# Orbital degeneracy and the two critical couplings of the Mott transition

## Comments on the statement

**The Hamiltonian.** Each site carries $M$ orbitals, hence $N=2M$ spin-orbitals, called flavours and labelled $m$. With Hund coupling $J=0$,

$$H=-\frac{t}{\sqrt z}\sum_{\langle ij\rangle,m}\left(c^\dagger_{im}c_{jm}+\text{h.c.}\right)+\frac U2\sum_i q_i^2,\qquad q_i=n_i-M .$$

Here $n_i$ is the electron number on site $i$, $z$ is the coordination number, each bond is counted once, and $U>0$. The interaction differs from $U\sum_i n_i(n_i-1)/2$ by a constant and by the chemical potential of half filling, $\langle n_i\rangle=M$. A site of charge $q$ costs $Uq^2/2$, whichever flavours it holds. The temperature is zero, and states with flavour order or spatial order are excluded.

**Which kinetic energy is meant.** The lattice is the Bethe lattice with $z\to\infty$. Its density of states per flavour is the semicircle $\rho(\xi)=2\sqrt{D^2-\xi^2}/(\pi D^2)$, with half-width $D=2t$ and full width $W=2D$. The bare kinetic energy per site and per flavour is

$$\varepsilon=\int_{-D}^{0}\xi\,\rho(\xi)\,d\xi=-\frac{2D}{3\pi}.$$

The kinetic energy of a whole site is $N\varepsilon$.

**Why there are two couplings.** $U_{c2}$ belongs to the metal. It is the coupling up to which a state with quasiparticle weight $Z>0$ has a lower energy than the localized state with $Z=0$. $U_{c1}$ belongs to the insulator. It is the coupling at which the gap between the two Hubbard bands closes as $U$ is lowered. Coexistence means the interval $U_{c1}<U<U_{c2}$, in which the metal and the gapped solution both exist.

**What is to be shown.** Under the premises stated along each route,

$$U_{c2}=4(N+2)\,|\varepsilon|,\qquad U_{c1}=\frac W2\sqrt{N+2}. \tag{1}$$

## First derivation: counting configurations and paths

### The metal, from the Gutzwiller state

**Where the hopping factor comes from.** In the Fermi sea each flavour on a site is occupied with probability $1/2$, independently of the others. Each of the $2^N$ configurations $\Gamma$ of the site therefore has probability $2^{-N}$. The Gutzwiller state multiplies each configuration, on each site, by a factor $\lambda_\Gamma\ge0$. The Gutzwiller approximation averages the factors of a site over the uncorrelated distribution of that site and drops the correlations between factors on different sites. The new probabilities are then $p_\Gamma=2^{-N}\lambda_\Gamma^2$, normalized to one.

A hop that adds flavour $m$ to a site connects $\Gamma$ with $\Gamma+m$ and collects $\lambda_\Gamma\lambda_{\Gamma+m}$. The average over the $2^{N-1}$ equally likely configurations of the other flavours is

$$\phi=2^{-(N-1)}\sum_{\Gamma\not\ni m}\lambda_\Gamma\lambda_{\Gamma+m}=2\sum_{\Gamma\not\ni m}\sqrt{p_\Gamma\,p_{\Gamma+m}} .$$

A hop has two ends, so the band is narrowed by $Z=\phi^2$, the quasiparticle weight of this approximation.

**How the flavours drop out.** Let $P_q$ be the probability of charge $q$, with $P_q=P_{-q}$ at half filling. Flavour symmetry shares it equally among the $\binom Nn$ configurations with $n=M+q$ electrons. Of these, $\binom{N-1}{n}$ lack flavour $m$, and

$$\frac{\binom{N-1}{n}}{\sqrt{\binom Nn\binom N{n+1}}}=\frac{\sqrt{(n+1)(N-n)}}{N}.$$

Since $(n+1)(N-n)=M(M+1)-q(q+1)$,

$$\phi=\frac1M\sum_{q=-M}^{M-1}\sqrt{M(M+1)-q(q+1)}\;\sqrt{P_qP_{q+1}}. \tag{2}$$

The binomial distribution of the Fermi sea gives $\phi=1$. The energy per site is

$$E=-N|\varepsilon|\,\phi^2+\frac U2\langle q^2\rangle , \tag{3}$$

and the localized state $P_0=1$ has $\phi=0$ and $E=0$.

**A metal exists below the threshold.** Take the trial distribution $P_{\pm1}=p$, $P_0=1-2p$. The terms $q=-1$ and $q=0$ of Eq. (2) are equal, and they give

$$\phi^2=\frac{4(M+1)}{M}\,p(1-2p),\qquad \langle q^2\rangle=2p .$$

With the abbreviation $U_*=8(M+1)|\varepsilon|$, Eq. (3) becomes

$$E=(U-U_*)\,p+2U_*\,p^2 .$$

For $U<U_*$ its minimum lies at $p=(1-U/U_*)/4$, where

$$E=-\frac{(U_*-U)^2}{8U_*}<0. \tag{4}$$

The minimum over all distributions is at least this low, so it is metallic.

**Higher charges cannot extend the metal.** The trial distribution omits $|q|\ge2$, so a bound valid for arbitrary $P_q$ is needed to identify $U_*$ with $U_{c2}$. Because $q(q+1)\ge0$ for integers, the first square root in Eq. (2) is at most $\sqrt{M(M+1)}$. In each pair $(q,q+1)$ call the charge farther from zero $r$ and the other one $r'$. The Cauchy–Schwarz inequality gives

$$\Big(\sum_{r\ne0}\sqrt{P_rP_{r'}}\Big)^2\le\Big(\sum_{r\ne0}r^2P_r\Big)\Big(\sum_{r\ne0}\frac{P_{r'}}{r^2}\Big)\le2\langle q^2\rangle .$$

The last step holds because $P_0$ occurs twice with coefficient 1, while every other probability occurs at most once, with coefficient at most $1/4$. Hence $\phi^2\le2(M+1)\langle q^2\rangle/M$ and

$$E\ge\tfrac12\,(U-U_*)\,\langle q^2\rangle .$$

For $U>U_*$ every distribution with charge fluctuations has positive energy. At $U=U_*$ the inequality is strict unless $P_0=1$, so the minimum reaches $Z=0$ continuously. Therefore

$$U_{c2}=8(M+1)|\varepsilon|=4(N+2)|\varepsilon| .$$

### The insulator, from the moments of a Hubbard band

**Two premises.** In the background every site is neutral, and its $\binom NM$ configurations are equally likely and independent of those on other sites. The hopping is projected: hops that leave $\sum_iq_i^2$ unchanged are kept, and all others are dropped. An added electron then makes one site of charge $+1$, at energy $U/2$, and the projected hopping $T$ moves this charge through the lattice.

**The state that the added electron makes.** A given flavour is empty with probability $1/2$, so the upper Hubbard band has weight $1/2$. Let $\Pi_n$ project a site onto $n$ electrons. Each configuration of $M+1$ electrons can be reached by adding any one of its electrons last, so

$$\sum_m c^\dagger_m\,\Pi_M\,c_m=(M+1)\,\Pi_{M+1}. \tag{5}$$

After averaging over $m$, the charged site is thus in an equal mixture of its configurations. The moments $\mu_k$ of the normalized band, measured from $U/2$, are the averages of $T^k$ in this mixture and the background.

**Which walks survive.** A term of $\mu_k$ is a closed walk of the charge. On a tree closed walks have even length, so the odd moments vanish. A walk of $2k$ steps carries the factor $t^{2k}/z^k$, and each distinct bond that it uses can be chosen in about $z$ ways. For $z\to\infty$ at fixed $N$, the surviving walks use $k$ distinct bonds, each once outward and once back. The number of their shapes is the Catalan number $C_k=\binom{2k}{k}/(k+1)$.

**Only returns with the same flavour survive.** Each surviving walk contains a step from some site $l$ to a fresh site $j$, followed at once by the return. Site $j$ appears nowhere else in the walk and can be averaged separately. Its background is diagonal in the occupations, so $\langle c_{jm'}c^\dagger_{jm}\rangle=\delta_{mm'}/2$, and the excursion becomes

$$\sum_{m,m'}c^\dagger_{lm'}\,\langle c_{jm'}c^\dagger_{jm}\rangle\,c_{lm}=\frac{n_l}{2}=\frac{M+1}{2}. \tag{6}$$

Returns with a different flavour drop out in the average. The charged site offers $M+1$ electrons, and each finds its flavour empty on the neighbour with probability $1/2$. Equation (6) is a number, so the excursion can be removed and the argument repeated on the shorter walk. After $k$ removals,

$$\mu_{2k}=C_k\,b^k,\qquad b=\frac{M+1}{2}\,t^2=\frac{N+2}{4}\,t^2 .$$

**From moments to a band edge.** A semicircle of half-width $R$ has the even moments $C_k(R/2)^{2k}$, and a distribution of bounded support is fixed by its moments. The upper Hubbard band is therefore a semicircle centred at $U/2$, with half-width

$$D_H=2\sqrt b=\frac D2\sqrt{N+2}. \tag{7}$$

Particle–hole symmetry puts the lower band at $-U/2$ with the same width. The gap is $E_g=U-2D_H$, and it closes at

$$U_{c1}=D\sqrt{N+2}=\frac W2\sqrt{N+2}.$$

## Second derivation: one site in a self-consistent environment

### The metal, from slave spins in a Weiss field

**The representation.** Give each flavour on each site a fermion $f_m$ and a spin one-half $\mathbf s_m$, tied by the constraint $f^\dagger_mf_m=s^z_m+1/2$. The occupied state is a fermion with spin up, and the empty state is no fermion with spin down. On these two states $2s^x_mf_m$ acts as $c_m$ does. With the total spin $\mathbf S=\sum_m\mathbf s_m$ of a site, the charge is $q=S_z$ and the interaction is $US_z^2/2$.

**The decoupling.** Take a product of a fermion state and one spin state per site, and impose the constraint on average. At half filling $\langle f^\dagger_mf_m\rangle=1/2$ and $\langle s^z_m\rangle=0$ satisfy it without a Lagrange multiplier. Define

$$\phi=\langle2s^x_m\rangle=\frac{\langle S_x\rangle}{M}.$$

The fermions move with hopping $\phi^2t$, so $Z=\phi^2$ and their ground state is the Fermi sea. The energy per site is

$$E=-\frac{2|\varepsilon|}{M}\langle S_x\rangle^2+\frac U2\langle S_z^2\rangle . \tag{8}$$

Variation with respect to the spin state gives the one-site problem

$$H_s=\frac U2S_z^2-hS_x,\qquad h=4|\varepsilon|\,\phi . \tag{9}$$

The factor 4 contains a 2 from the two ends of a bond and a 2 from the operator $2s^x_m$. A rotation by $\pi$ about the $z$ axis reverses $\phi$, so we may take $h\ge0$.

**Which multiplet to perturb.** At $h=0$ the ground level $S_z=0$ is $\binom NM$-fold degenerate and contains every total spin from $0$ to $M$. For $h>0$ the off-diagonal elements of $H_s$ in the basis of $s^z_m$ eigenstates are non-positive and connect all basis states. By the Perron–Frobenius theorem the ground state is unique and has positive amplitudes. It is then invariant under permutations of the flavours, which places it in the multiplet $S=N/2=M$.

**The response.** In this multiplet $S_x$ connects $S_z=0$ to $S_z=\pm1$, each with matrix element $\tfrac12\sqrt{M(M+1)}$ and excitation energy $U/2$. Second-order perturbation theory gives the lowest eigenvalue

$$E_s=-2\,\frac{h^2M(M+1)/4}{U/2}=-\frac{M(M+1)\,h^2}{U}.$$

By the Hellmann–Feynman theorem, to leading order in $h$,

$$\langle S_x\rangle=-\frac{\partial E_s}{\partial h}=\frac{2M(M+1)\,h}{U},\qquad \frac U2\langle S_z^2\rangle=U\frac{\partial E_s}{\partial U}=\frac{M(M+1)\,h^2}{U}.$$

**Closing the loop.** Insert $h=4|\varepsilon|\phi$ and divide $\langle S_x\rangle$ by $M$. An input $\phi$ returns the output

$$\phi_{\rm out}=\frac{8(M+1)|\varepsilon|}{U}\,\phi+O(\phi^3).$$

The output is continuous in $\phi$ and cannot exceed 1, so a slope greater than 1 forces a solution with $\phi>0$. The same expectation values, inserted in Eq. (8), give

$$E=\frac{M(M+1)\,h^2}{U}\left[1-\frac{8(M+1)|\varepsilon|}{U}\right]+O(h^4).$$

A small polarization thus lowers the energy for $U<8(M+1)|\varepsilon|$.

**A large polarization does no better.** Linear response leaves open a state of negative energy at finite $\phi$ above this threshold, and the uncertainty relation excludes it. Replacing the amplitudes of a spin state by their moduli leaves $\langle S_z^2\rangle$ unchanged and does not reduce $|\langle S_x\rangle|$, so non-negative amplitudes suffice. For such a state, with $S_\pm=S_x\pm iS_y$,

$$\langle S_x^2\rangle-\langle S_y^2\rangle=\tfrac12\langle S_+^2+S_-^2\rangle\ge0 .$$

Together with $\langle S_x^2+S_y^2\rangle\le M(M+1)$ this gives $\langle S_y^2\rangle\le M(M+1)/2$. The commutator $[S_y,S_z]=iS_x$ then yields

$$\langle S_x\rangle^2\le4\langle S_y^2\rangle\langle S_z^2\rangle\le2M(M+1)\langle S_z^2\rangle .$$

By Eq. (8), no state has negative energy for $U\ge8(M+1)|\varepsilon|$. Hence, again,

$$U_{c2}=4(N+2)|\varepsilon| .$$

### The insulator, from the impurity model

**The bath.** In dynamical mean-field theory (DMFT) a site is an Anderson impurity coupled to bath levels $e_k$ with amplitudes $V_k$. On the Bethe lattice the hybridization function obeys $\Delta(\omega)=t^2G(\omega)$, where $G$ is the local Green function of one flavour. In a gapped solution the bath has a filled lower band and an empty upper band. Take the neutral impurity in an equal mixture of its configurations. The addition part of $G$ then has weight $1/2$, and we write it as $g(\omega)/2$, with $g\to1/\omega$ at large $|\omega|$. The empty bath levels satisfy

$$\Delta_+(\omega)=\sum_{k\ \rm empty}\frac{V_k^2}{\omega-e_k}=\frac{t^2}{2}\,g(\omega). \tag{10}$$

**The states kept.** After an electron is added, keep two classes of states. In the first the impurity has charge $+1$ and energy $U/2$, and the upper bath band is empty. In the second the impurity is neutral and one electron of any flavour occupies an upper bath level. The lower bath band stays filled, and other impurity charges are dropped.

**Eliminating the bath.** The Hamiltonian is diagonal within the second class, so that class can be eliminated from the resolvent without further approximation. The first class acquires the self-energy

$$\sum_{k\ \rm empty}\;\sum_m\frac{V_k^2\,c^\dagger_mc_m}{\omega-e_k}=(M+1)\,\Delta_+(\omega).$$

The flavour sum is the number operator, so the self-energy is the same for every configuration of the charged impurity. Any of the $M+1$ electrons may leave for the bath, including those present before the addition. With Eq. (10),

$$\frac1{g(\omega)}=\omega-\frac U2-\frac{(M+1)\,t^2}{2}\,g(\omega).$$

**Solving for the edge.** Put $x=\omega-U/2$ and $b=(M+1)t^2/2$. The equation reads $bg^2-xg+1=0$, and the root that decays as $1/x$ is

$$g=\frac{x-\sqrt{x^2-4b}}{2b}.$$

Its imaginary part is nonzero for $|x|<2\sqrt b$, where it describes a semicircle with the half-width of Eq. (7). The levels treated as empty must lie above the Fermi level $\omega=0$. The solution is therefore self-consistent for $U/2>2\sqrt b$, and it ends at

$$U_{c1}=4\sqrt b=\frac W2\sqrt{N+2}.$$

## What each route assumes

**The counting route.** For the metal it assumes a Fermi sea reweighted site by site, equal weights for configurations of equal charge, and the Gutzwiller approximation for expectation values. The band enters through $\varepsilon$ alone, so this formula for $U_{c2}$ holds for any particle–hole symmetric density of states. For the insulator it assumes a tree, the limit $z\to\infty$ taken at fixed $N$, a background of independent random configurations, and projected hopping.

**The self-consistent route.** For the metal it assumes a product of fermion and single-site spin states, with the constraint imposed on average. For the insulator it assumes the DMFT condition of the Bethe lattice, a gapped bath, an equal mixture of neutral impurity configurations, and the restriction to two classes of states.

**What the two metals share.** Expand the spin state in the multiplet $S=M$, with amplitude $\sqrt{P_q}$ on $S_z=q$. The ladder matrix elements $\sqrt{M(M+1)-q(q+1)}$ turn $\langle S_x\rangle/M$ into Eq. (2), and Eq. (8) into Eq. (3). The two methods thus reach one energy functional from different premises, and $4(N+2)|\varepsilon|$ is the threshold of that functional.

**What the two insulators share.** Both drop the hops that create a pair of opposite charges. The average in Eq. (6), taken with $n_l=M$, gives the summed squared amplitude for a neutral site to send an electron to its neutral neighbours: $Mt^2/2=ND^2/16$. At the closing of the gap,

$$\frac{ND^2/16}{U_{c1}^2}=\frac{N}{16(N+2)} .$$

This ratio rises with $N$ towards $1/16$, so large $N$ does not turn it into a vanishing parameter. The coefficient of $U_{c1}$ in Eq. (1) is that of the projected model.

**Where $J=0$ enters.** All four calculations use the degeneracy of the configurations of a given charge. It makes the interaction a function of $q$ in Eq. (3) and of $S_z$ in Eq. (9). It also gives all $M+1$ ways of passing on the extra charge the same energy.

## Comments on the consequences

**One count, two powers.** Both thresholds contain $N+2=2(M+1)$. In the metal the hopping has a nonzero expectation value, and $M+1$ multiplies an energy of first order in $t$. In the insulator the first moment of the hopping vanishes, and $M+1$ multiplies $t^2$ in the second moment, whose square root sets the width. For $N\gg1$, Eq. (1) gives $U_{c2}\simeq4NW/(3\pi)$ and $U_{c1}\simeq\sqrt N\,W/2$.

**The window widens.** For the semicircle,

$$\frac{U_{c2}}{U_{c1}}=\frac{8}{3\pi}\sqrt{N+2},\qquad \frac{U_{c2}-U_{c1}}{D}=\frac{8(N+2)}{3\pi}-\sqrt{N+2}.$$

The ratio exceeds 1 already at $N=2$ and grows with $N$. The derivative of the second expression is $8/(3\pi)-1/(2\sqrt{N+2})$, which is positive for $N\ge2$. Since $E_g=U-U_{c1}$, the width of the window also equals the gap of the insulating solution at the point where the metal ends.

| $M$ | $N$ | $U_{c1}/W$ | $U_{c2}/W$ | $U_{c2}/U_{c1}$ |
|---|---|---|---|---|
| 1 | 2 | 1 | 1.70 | 1.70 |
| 2 | 4 | 1.22 | 2.55 | 2.08 |
| 3 | 6 | 1.41 | 3.40 | 2.40 |
| 4 | 8 | 1.58 | 4.24 | 2.68 |
| 5 | 10 | 1.73 | 5.09 | 2.94 |

**A three-orbital fulleride model.** Define a model of the K$_3$C$_{60}$ type by $M=3$ orbitals and three electrons per molecule, $J=0$, and a semicircular band. Take an assumed bandwidth $W$ of 0.5 eV and an assumed repulsion $U$ of 1.0 eV. The numbers that follow are the model's, not the material's.

The kinetic energy per flavour has magnitude 53.1 meV, and each Hubbard band has a full width $2D_H$ of 0.707 eV. Equation (1) puts $U_{c1}$ at 0.707 eV and $U_{c2}$ at 1.70 eV, so the assumed $U$ lies inside the window. The insulating solution has a gap of 0.293 eV. By Eq. (4), the metal lies at least 35.8 meV per molecule below the localized state of the Gutzwiller functional.

With one orbital and the same bandwidth, $U_{c2}$ would be 0.849 eV, below the assumed $U$. At fixed $U$ and $W$, raising the degeneracy from one orbital to three thus changes the minimum of the functional from the localized state to a metal.

The number of orbitals $M$ is varied in the figure, which draws the two couplings of Eq. (1) as continuous curves at the fixed bandwidth $W$ of 0.5 eV. Since $U_{c2}$ grows linearly in $M+1$ and $U_{c1}$ only as its square root, the coexistence window between them widens. The horizontal line, the assumed $U$ of 1.0 eV, lies above both curves for one orbital and inside the window for two to five orbitals.

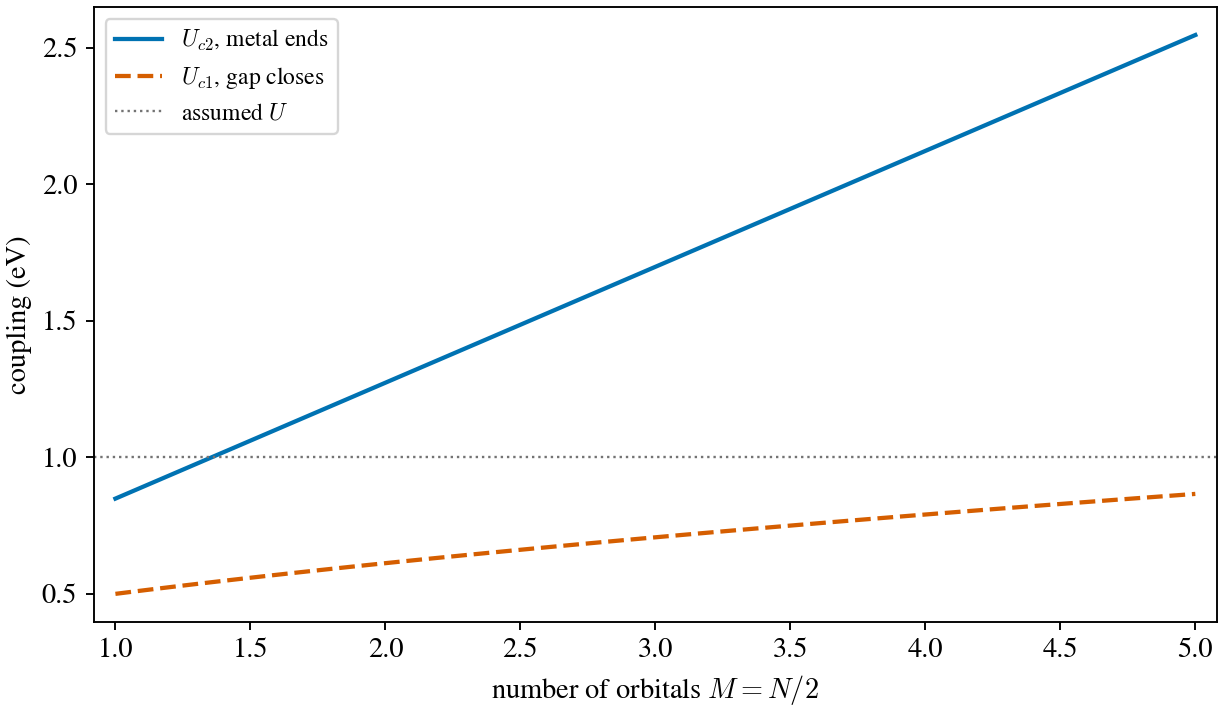

